# Hyperfine intensities and their sum rules: comments in the margin

A nuclear spin $I$ splits the line between a lower rotational level $J$ and an upper level $J'$ into components $F\to F'$. With the abbreviation $[x]=2x+1$, their line strengths are

$$S(F\to F')=[F][F']\begin{Bmatrix}J'&F'&I\\F&J&1\end{Bmatrix}^2S_0, \tag{1}$$

where $S_0$ is the strength of the line without the spin and the braces denote a Wigner 6j symbol. The strengths that leave a given $F$ add up to a quantity proportional to $2F+1$, and the strength-weighted mean of the first-order hyperfine shifts is zero. The comments below prove these three statements and turn them into a measure of optical depth. Primes mark the upper level throughout, and units are SI.

## Beside the formula

**1. On the premises.**

- **P1.** The molecule is free of static external fields. A level consists of a multiplet $|\gamma Jm\rangle$, where $m$ is the projection of $\mathbf J$ on the laboratory axis $Z$ and $\gamma$ collects the other labels, such as vibrational state and parity.
- **P2.** One nucleus, with spin $I$ and with no identical partner in the molecule, is coupled to the rotation. All other nuclear spins are uncoupled.
- **P3.** The hyperfine interaction is a rotational scalar and is treated in first order. It is diagonalised within each level, and no other level is mixed in.
- **P4.** The transition is electric dipole. The operator $\boldsymbol\mu$ acts on spatial coordinates and is the identity on all nuclear spins.

Nuclear spin statistics enter through P2. If the Pauli principle admits $g$ states of the uncoupled spins with a level, the level occurs in $g$ copies. By P4 a transition joins each copy to the corresponding copy of the other level, so every component is multiplied by the same $g$. This factor cancels from relative intensities, and all strengths below refer to one copy.

**2. On why no coupling constant appears in (1).** Let $\mathbf F=\mathbf J+\mathbf I$, and let $n$ be the projection of the nuclear spin. With real Clebsch–Gordan coefficients in the Condon–Shortley convention, the coupled states are

$$|FM\rangle=\sum_{m,n}\langle Jm,In|FM\rangle\,|\gamma Jm\rangle|In\rangle. \tag{2}$$

Each $F$ from $|J-I|$ to $J+I$ occurs once. A scalar commutes with $\mathbf F$, so within the level it is diagonal in $F$ and $M$, with eigenvalues independent of $M$. The states (2) are therefore the zeroth-order eigenstates for any interaction that obeys P3. The coupling constants set the positions of the components, while the states, and hence the strengths, are fixed by angular momentum algebra. Counting the states in the coupled and uncoupled bases gives

$$\sum_F[F]=[I][J]. \tag{3}$$

**3. On the meaning of "strength".** A line strength is a squared matrix element summed over the sublevels at both ends and over the three spherical components $\mu_p$, $p=0,\pm1$:

$$S_0=\sum_{m,m',p}|\langle\gamma'J'm'|\mu_p|\gamma Jm\rangle|^2,\qquad S(F\to F')=\sum_{M,M',p}|\langle F'M'|\mu_p|FM\rangle|^2.$$

So defined, it is the same for absorption and emission, and it already contains the degeneracies. The Wigner–Eckart theorem is used in the form

$$\langle\gamma'J'm'|\mu_p|\gamma Jm\rangle=\langle1p,Jm|J'm'\rangle\,\frac{d}{\sqrt{[J']}}, \tag{4}$$

which defines the reduced element $d$. For each $m'$ the squared coefficients summed over $p$ and $m$ give 1, because a coupled state is normalised. There are $[J']$ values of $m'$, so $S_0=|d|^2$.

**4. On where the 6j symbol comes from.** Insert (2) on both sides of $\mu_p$. By P4 the projection $n$ is the same in bra and ket, and (4) gives

$$\langle F'M'|\mu_p|FM\rangle=\frac{d}{\sqrt{[J']}}\,\Sigma,$$

$$\Sigma=\sum_{m,m',n}\langle J'm',In|F'M'\rangle\langle1p,Jm|J'm'\rangle\langle Jm,In|FM\rangle.$$

Read $\Sigma$ as an overlap in the space of three angular momenta $1$, $J$ and $I$. The first two coefficients build a bra in which $1$ and $J$ are coupled to $J'$, and $J'$ is then coupled with $I$ to $F'M'$. The third builds the ket $|1p\rangle|FM\rangle$, in which $J$ and $I$ are coupled first.

Expand this ket in states of total angular momentum. The bra is orthogonal to every term except the one with total $F'M'$, whose coefficient is $\langle1p,FM|F'M'\rangle$. What remains is the overlap of the two coupling orders. It is independent of $M'$, and it defines the 6j symbol:

$$\langle(1J)J',I;F'\,|\,1,(JI)F;F'\rangle=(-1)^{1+J+I+F'}\sqrt{[J'][F]}\;W,$$

$$W=\begin{Bmatrix}1&J&J'\\I&F'&F\end{Bmatrix}=\begin{Bmatrix}J'&F'&I\\F&J&1\end{Bmatrix}.$$

The second form follows from two symmetries of the symbol: exchange the first and third columns, then exchange the upper and lower entries in the last two columns. The factor $\sqrt{[J']}$ cancels, leaving

$$\langle F'M'|\mu_p|FM\rangle=(-1)^{1+J+I+F'}\sqrt{[F]}\;W\,d\,\langle1p,FM|F'M'\rangle. \tag{5}$$

Square (5) and sum over $p$, $M$ and $M'$. As in comment 3, the squared Clebsch–Gordan coefficients add up to $[F']$. The result is $[F][F']W^2|d|^2$, which is (1).

The coefficient in (5) vanishes unless $1$, $F$ and $F'$ satisfy the triangle condition. This gives the selection rule $F'-F=0,\pm1$, with $0\to0$ excluded.

## Beside the sum rules

**5. On the sum over $F'$.** This sum follows from completeness, without any value of a 6j symbol. Let $P$ and $P'$ project on the multiplets $|\gamma Jm\rangle$ and $|\gamma'J'm'\rangle$, and form

$$G=\sum_pP\mu_p^\dagger P'\mu_pP.$$

The projectors commute with rotations and the two vector indices are contracted, so $G$ is a scalar. By Schur's lemma it is a multiple of the identity on the lower multiplet. Its trace is $S_0$ by definition, so $G=(S_0/[J])P$.

The states $|F'M'\rangle$ are an orthonormal basis of the upper multiplet times the spin space. Summing $|F'M'\rangle\langle F'M'|$ over $F'$ and $M'$ therefore gives $P'$ times the identity on the spin. Hence

$$\sum_{F',M',p}|\langle F'M'|\mu_p|FM\rangle|^2=\langle FM|G|FM\rangle=\frac{S_0}{[J]}.$$

Every lower sublevel carries the same total strength, and there are $[F]$ of them for a given $F$. Repeating the argument with the two levels exchanged gives the companion rule:

$$\sum_{F'}S(F\to F')=\frac{[F]}{[J]}S_0,\qquad\sum_FS(F\to F')=\frac{[F']}{[J']}S_0. \tag{6}$$

Comparison with (1) shows that the first rule is the 6j normalisation $\sum_{F'}[F'][J]W^2=1$.

**6. On the normalisation.** Summing (6) over the remaining index and using (3) gives $[I]S_0$. The factor $[I]$ counts the orientations of the nuclear spin, each of which contributes $S_0$. The relative intensities that add up to 1 are thus

$$r_{FF'}=\frac{S(F\to F')}{[I]S_0}=\frac{[F][F']}{[I]}\,W^2, \tag{7}$$

and the sum rules become

$$\sum_{F'}r_{FF'}=\frac{[F]}{[I][J]},\qquad\sum_Fr_{FF'}=\frac{[F']}{[I][J']}. \tag{8}$$

Each right-hand side is the fraction of the level's states that belong to that hyperfine level.

**7. On what the rule implies for decay.** The Einstein coefficient of an electric dipole component of frequency $\nu$ is

$$A_{F'F}=\frac{16\pi^3\nu^3}{3\varepsilon_0hc^3}\,\frac{S(F\to F')}{[F']}. \tag{9}$$

Set $\nu^3$ equal to its value at the unsplit frequency $\nu_0$. The second rule in (6) then gives

$$\sum_FA_{F'F}=\frac{16\pi^3\nu_0^3}{3\varepsilon_0hc^3}\,\frac{S_0}{[J']}.$$

All upper hyperfine levels decay to the lower level at the same rate, which is the rate of the molecule without the spin. The fraction that ends in a given $F$ is $[F][J']W^2$.

**8. On the centre of gravity.** Within one level, any scalar interaction can be expanded in products of irreducible tensors $T^{(k)}$ of the rotation and $U^{(k)}$ of the nuclear spin:

$$H=\sum_k\sum_{p=-k}^{k}(-1)^p\,T^{(k)}_pU^{(k)}_{-p}.$$

The term $k=0$ shifts all $F$ equally. It is counted in the energy of the level, and this convention defines $\nu_0$. The remaining terms include the magnetic dipole coupling, $k=1$, and the electric quadrupole coupling, $k=2$.

The trace of a product over the uncoupled basis is the product of the two traces. A trace over a complete multiplet is unchanged by rotations, whereas a tensor of rank $k\ge1$ has no rotationally invariant linear combination of components. Each such trace is therefore zero. Write the first-order energies as $h\delta_F$ and evaluate the same trace in the coupled basis:

$$\sum_F[F]\,\delta_F=0,\qquad\sum_{F'}[F']\,\delta'_{F'}=0. \tag{10}$$

A component lies at $\nu_{FF'}=\nu_0+\delta'_{F'}-\delta_F$. In the weighted mean, sum the upper shifts over $F$ first and the lower shifts over $F'$ first. By (8) and (10),

$$\sum_{F,F'}r_{FF'}(\nu_{FF'}-\nu_0)=\frac{\sum_{F'}[F']\delta'_{F'}}{[I][J']}-\frac{\sum_F[F]\delta_F}{[I][J]}=0. \tag{11}$$

Under P1–P4 the strength-weighted mean frequency of the complete pattern is $\nu_0$. The two terms vanish separately, so this holds even when the two levels have different coupling constants.

## Beside the patterns

**9. On the quadrupole shifts and their sign.** Take a symmetric top, with projection $K$ of $\mathbf J$ on its axis, and put the nucleus on that axis. From here on the quadrupole term is taken as the whole hyperfine interaction.

Let $eQ$ be the expectation value of $3z^2-r^2$, weighted with the nuclear charge density, in the state $n=I$. Let $q$ be the second derivative, along the molecular axis, of the electrostatic potential that the other charges produce at the nucleus. This field gradient is axially symmetric. Define the coupling constant $\chi=eQq/h$.

For $I\ge1$ and $J\ge1$, Casimir's form of the interaction is

$$H_Q=\frac{eQq_J}{2I(2I-1)J(2J-1)}\Big[3(\mathbf I\cdot\mathbf J)^2+\tfrac32\,\mathbf I\cdot\mathbf J-I(I+1)J(J+1)\Big].$$

Here $q_J$ is the mean second derivative along $Z$ in the state $m=J$. For $I<1$ or $J=0$ a tensor of rank 2 has no matrix elements within the multiplet, and the shift is zero.

If $x$ is the cosine of the angle between the molecular axis and $Z$, the second derivative along $Z$ is $q(3x^2-1)/2$. In the state $m=J$ the symmetric-top probability density of $x$ is proportional to $(1+x)^{J+K}(1-x)^{J-K}$. Its moments are beta integrals, which give

$$\langle x^2\rangle=\frac{2K^2+J+1}{(J+1)(2J+3)},\qquad q_J=q\,\frac{3K^2-J(J+1)}{(J+1)(2J+3)}.$$

This is even in $K$, and an axial gradient does not connect different values of $K$. It therefore holds for any combination of $K$ and $-K$.

Squaring $\mathbf F=\mathbf J+\mathbf I$ shows that $\mathbf I\cdot\mathbf J$ has the eigenvalue $C/2$, with $C=F(F+1)-I(I+1)-J(J+1)$. Substitution yields

$$\delta_F=\chi\left[\frac{3K^2}{J(J+1)}-1\right]f_F,\qquad f_F=\frac{\tfrac34C(C+1)-I(I+1)J(J+1)}{2I(2I-1)(2J-1)(2J+3)}. \tag{12}$$

For $I=J=1$ the denominator of $f_F$ is 10. The levels $F=0,1,2$ have $C=-4,-2,2$, so

$$f_0=\tfrac12,\qquad f_1=-\tfrac14,\qquad f_2=\tfrac1{20}.$$

**10. On the order of 1 : 5 : 3.** Take $J=0\to J'=1$ with $K=0$ and $I=1$. The lower level has the single value $F=1$ and no shift. The second sum in (8) then has one term, so $r_{1F'}=[F']/9$. The bracket in (12) equals $-1$ for the upper level.

| $F'$ | Relative intensity | $\nu-\nu_0$ |
|---|---|---|
| 0 | $1/9$ | $-\chi/2$ |
| 2 | $5/9$ | $-\chi/20$ |
| 1 | $3/9$ | $+\chi/4$ |

The intensities 1 : 5 : 3 lie at $-\chi\,(1/2,\,1/20,\,-1/4)$. They belong to $F'=0,2,1$, which is the order of rising frequency for positive $\chi$ and of falling frequency for negative $\chi$. The pattern thus gives the sign of $\chi$. It satisfies (11), since $1/2+5/20-3/4=0$.

**11. On the five groups of the (1,1) line.** The NH₃ (1,1) line is modelled as the transition between the two members of an inversion doublet of a symmetric top, both with $J=K=1$. The model assumes an axial nucleus with $I=1$, the same $\chi$ in both members, and uncoupled proton spins.

Because $J'=J$, equation (4) makes the matrix of $\boldsymbol\mu$ between the two members proportional to the matrix of $\mathbf J$ within one multiplet. The squared elements of $\mathbf J$ add up to $[J]J(J+1)$, so the squared modulus of the proportionality factor is $S_0/([J]J(J+1))$.

By the projection theorem, $\mathbf J$ acts within a given $F>0$ as $\mathbf F\,\langle\mathbf J\cdot\mathbf F\rangle/(F(F+1))$. The squared elements of $\mathbf F$ add up to $[F]F(F+1)$. Therefore

$$S(F\to F)=S_0\,\frac{[F]\,\langle\mathbf J\cdot\mathbf F\rangle^2}{[J]\,J(J+1)\,F(F+1)},$$

with $\langle\mathbf J\cdot\mathbf F\rangle=\tfrac12\{F(F+1)+J(J+1)-I(I+1)\}$. For $I=J=1$ this gives $r_{FF}=[F]F(F+1)/72$, so $r_{11}=1/12$ and $r_{22}=5/12$.

The sum rules supply the rest. By (8), the components leaving $F=0,1,2$ total $1/9$, $3/9$ and $5/9$, and so do those arriving at $F'=0,1,2$. The selection rule leaves $F=0$ the single partner $F'=1$, so $r_{01}=1/9$. The level $F=2$ has the partners $F'=1$ and $2$, so $r_{21}=5/9-5/12=5/36$. The same reasoning for the upper level gives $r_{10}=1/9$ and $r_{12}=5/36$. The unused rule for $F=1$ is a check: $1/9+1/12+5/36=3/9$.

The bracket in (12) is now $1/2$. In both members, therefore, $\delta_0=\chi/4$, $\delta_1=-\chi/8$ and $\delta_2=\chi/40$.

| Group | $F\to F'$ | $\nu-\nu_0$ | Relative intensity |
|---|---|---|---|
| outer satellite | $1\to0$ | $+3\chi/8$ | $1/9$ |
| inner satellite | $1\to2$ | $+3\chi/20$ | $5/36$ |
| main | $1\to1$ and $2\to2$ | $0$ | $1/12+5/12=1/2$ |
| inner satellite | $2\to1$ | $-3\chi/20$ | $5/36$ |
| outer satellite | $0\to1$ | $-3\chi/8$ | $1/9$ |

Six components form five groups in the ratio 4 : 5 : 18 : 5 : 4. The pattern is its own mirror image, so it determines $|\chi|$ and leaves the sign open. The strength of one satellite relative to the main group is

$$a_{\rm in}=\frac{5}{18},\qquad a_{\rm out}=\frac29. \tag{13}$$

## Beside the optical depth

**12. On when strengths become optical depths.** Two further premises are needed.

- **P5.** The gas is a uniform slab. All sublevels of the lower level are equally populated, and so are all sublevels of the upper level. The ratio of upper to lower population per sublevel is $e^{-h\nu_0/k_BT_{\rm ex}}$, which defines an excitation temperature $T_{\rm ex}$, taken to be positive.
- **P6.** All components have the same profile $\phi$, of unit area in frequency and with its peak at zero argument. Outside the argument of $\phi$, the frequency is set equal to $\nu_0$.

Let $N_F$ and $N'_{F'}$ be column densities, counting all $g$ copies. The Einstein relations give the optical depth of one component, net of stimulated emission:

$$\tau_{FF'}(\nu)=\frac{c^2}{8\pi\nu_0^2}\,[F']A_{F'F}\left(\frac{N_F}{[F]}-\frac{N'_{F'}}{[F']}\right)\phi(\nu-\nu_{FF'}).$$

By (9), $[F']A_{F'F}$ is proportional to $S(F\to F')$. The strength is thus multiplied by populations per sublevel, and no further factor $2F+1$ enters. Under P5, $N_F/[F]=N/([I][J])$, where $N$ is the column density of the whole lower level. Inserting $S(F\to F')=[I]S_0r_{FF'}$ cancels $[I]$, and the sum over components is

$$\tau(\nu)=\tau_{\rm int}\sum_{F,F'}r_{FF'}\,\phi(\nu-\nu_{FF'}),$$

$$\tau_{\rm int}=\frac{2\pi^2\nu_0S_0}{3\varepsilon_0hc}\,\frac{N}{[J]}\left(1-e^{-h\nu_0/k_BT_{\rm ex}}\right). \tag{14}$$

Since the $r_{FF'}$ add up to 1, $\tau_{\rm int}$ is the optical depth integrated over frequency. It contains neither $I$ nor $\chi$: the splitting redistributes the optical depth and conserves its integral.

**13. On what cancels in a brightness ratio.** Express specific intensity as a radiation temperature $T_R$ by multiplying it by $c^2/(2k_B\nu_0^2)$. The Planck function then becomes

$$\Theta(T)=\frac{T_0}{e^{T_0/T}-1},\qquad T_0=\frac{h\nu_0}{k_B}.$$

By P5 every component has the source function $\Theta(T_{\rm ex})$, so the transfer equation is $dT_R/d\tau=\Theta(T_{\rm ex})-T_R$. With a black-body background at $T_{\rm bg}$ entering the slab, its solution is

$$T_R=\Theta(T_{\rm bg})\,e^{-\tau}+\Theta(T_{\rm ex})\,(1-e^{-\tau}).$$

Let the slab fill a fraction $\eta$ of the beam, the same at all frequencies. Subtracting the background leaves the line brightness

$$\Delta T(\nu)=\eta\,\big\{\Theta(T_{\rm ex})-\Theta(T_{\rm bg})\big\}\big(1-e^{-\tau(\nu)}\big). \tag{15}$$

One last premise separates the groups.

- **P7.** At the centre of each group, the optical depth of the other groups is dropped.

The main group of the (1,1) line then has the peak depth $\tau_m=\tfrac12\tau_{\rm int}\phi(0)$, and a satellite has the peak depth $a\tau_m$, with $a$ from (13). The five peak depths add up to $2\tau_m$. Provided $T_{\rm ex}\ne T_{\rm bg}$, the ratio of satellite to main brightness is

$$\rho=\frac{1-e^{-a\tau_m}}{1-e^{-\tau_m}}. \tag{16}$$

The filling factor, both temperatures and $S_0$ have cancelled, so $\rho$ depends on the slab through $\tau_m$ alone.

**14. On whether the ratio has one solution.** Expanding the exponentials for small depth gives

$$\rho=a\left\{1+\tfrac12(1-a)\tau_m+O(\tau_m^2)\right\},$$

and $\rho\to1$ for large depth. Between these limits, logarithmic differentiation of (16) gives

$$D=\frac{d\ln\rho}{d\ln\tau_m}=u(a\tau_m)-u(\tau_m),\qquad u(y)=\frac{y}{e^y-1}. \tag{17}$$

The series $1/u=1+y/2+y^2/6+\dots$ has positive coefficients, so $u$ decreases for $y>0$. Since $a<1$, it follows that $D>0$. Every ratio with $a<\rho<1$ therefore corresponds to one and only one $\tau_m$.

To first order, a relative error in $\rho$ produces a relative error in $\tau_m$ that is $1/D$ times as large. As $D$ tends to zero for both small and large depth, this magnification grows without bound at both ends.

Equation (16) also tests the premises. Mirror satellites must be equally bright, and the inner and outer pairs must return the same $\tau_m$. A spectrum that fails either condition contradicts at least one premise of the model.

**15. On the centre of gravity of a saturated line.** By (14), the weights in (11) are optical depths. The brightness (15) is not linear in $\tau$, so (11) need not hold with brightness weights. For the triplet of comment 10 under P7, the three peaks become equally bright at large depth. Their brightness-weighted mean offset then tends to

$$-\frac{\chi}{3}\left(\frac12+\frac1{20}-\frac14\right)=-\frac{\chi}{10}.$$

In the (1,1) pattern, mirror satellites have equal depths and opposite offsets. Their contributions cancel in pairs, and the brightness-weighted mean stays at $\nu_0$ for every depth.

## Numerical illustration

**16. On reading a (1,1) spectrum.** Take the model of comment 11 with these assumed parameters: frequency $\nu_0$ = 24 GHz, coupling constant $\chi$ = −4.0 MHz, reduced dipole element $|d|$ = 1.8 debye and filling factor $\eta$ = 1. The profile is assumed to be Gaussian, with full width at half maximum $w$ = 0.20 MHz:

$$\phi(s)=\frac2w\sqrt{\frac{\ln2}{\pi}}\;\exp\left(-\frac{4\ln2\;s^2}{w^2}\right).$$

All results below belong to this model. The largest hyperfine offset is 6.3 × 10⁻⁵ of $\nu_0$, which is the relative frequency difference dropped in P6. At the centre of an inner satellite the main group adds 5.2 × 10⁻¹¹ of the satellite's own optical depth, which is the largest relative contribution dropped in P7.

Let the background temperature be 2.7 K. As made-up readings, take a peak brightness of 3.0 K for the main group and 1.5 K for each inner satellite. Their ratio, $\rho$ = 0.500, lies between the thin limit $a_{\rm in}$ = 0.278 and 1, so (16) has one root. That root is $\tau_m$ = 2.07, and the five peak depths add up to 4.13. Equations (13) and (15) then give the whole pattern.

| Group | Offset from $\nu_0$ (MHz) | Peak optical depth | Peak brightness (K) | Ratio to main | Ratio in the thin limit |
|---|---|---|---|---|---|
| main | 0 | 2.07 | 3.0 | 1 | 1 |
| each inner satellite | ±0.600 | 0.574 | 1.5 | 0.500 | 0.278 |
| each outer satellite | ±1.50 | 0.459 | 1.26 | 0.422 | 0.222 |

The outer satellites were not used to find $\tau_m$, so their brightness is a prediction of the model. At this depth (17) gives $D$ = 0.441. An error of 5 % in the measured ratio becomes, to first order, an error of 11 % in $\tau_m$.

A single rise from the thin limit $a$ to 1 marks each curve of the ratio (16), plotted against $\tau_m$ for $a_{\rm in}$ = 0.278 and $a_{\rm out}$ = 0.222. The reading $\rho$ = 0.500 meets the inner curve on this rise, at $\tau_m$ = 2.07, where the outer curve gives the predicted 0.422. Both curves flatten at small and at large depth, where the ratio says little about $\tau_m$.

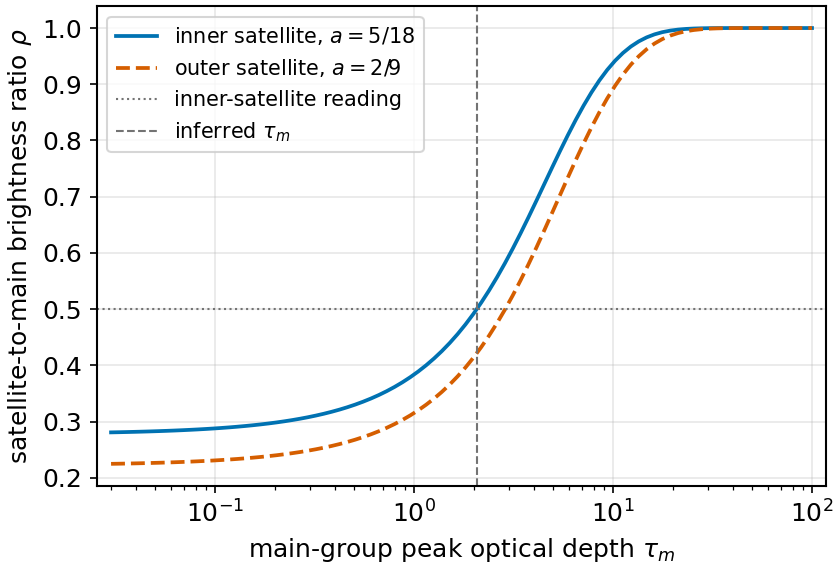

With the depth known, the main peak fixes the excitation temperature. Here $T_0$ = 1.15 K and $\Theta(T_{\rm bg})$ = 2.16 K, so (15) gives $\Theta(T_{\rm ex})$ = 5.60 K. Inverting the Planck function, $T_{\rm ex}=T_0/\ln\{1+T_0/\Theta(T_{\rm ex})\}$, gives 6.16 K.

The integrated depth is $\tau_{\rm int}=2\tau_m/\phi(0)$ = 0.880 MHz. Equation (14), with $[J]=3$ and $S_0=|d|^2$, then gives the column density of the lower member of the doublet, $N$ = 4.78 × 10¹⁴ cm⁻². Replacing $1-e^{-\tau_m}$ by $\tau_m$ in (15), at the same $T_{\rm ex}$, would underestimate this column density by the factor $\tau_m/(1-e^{-\tau_m})$ = 2.37.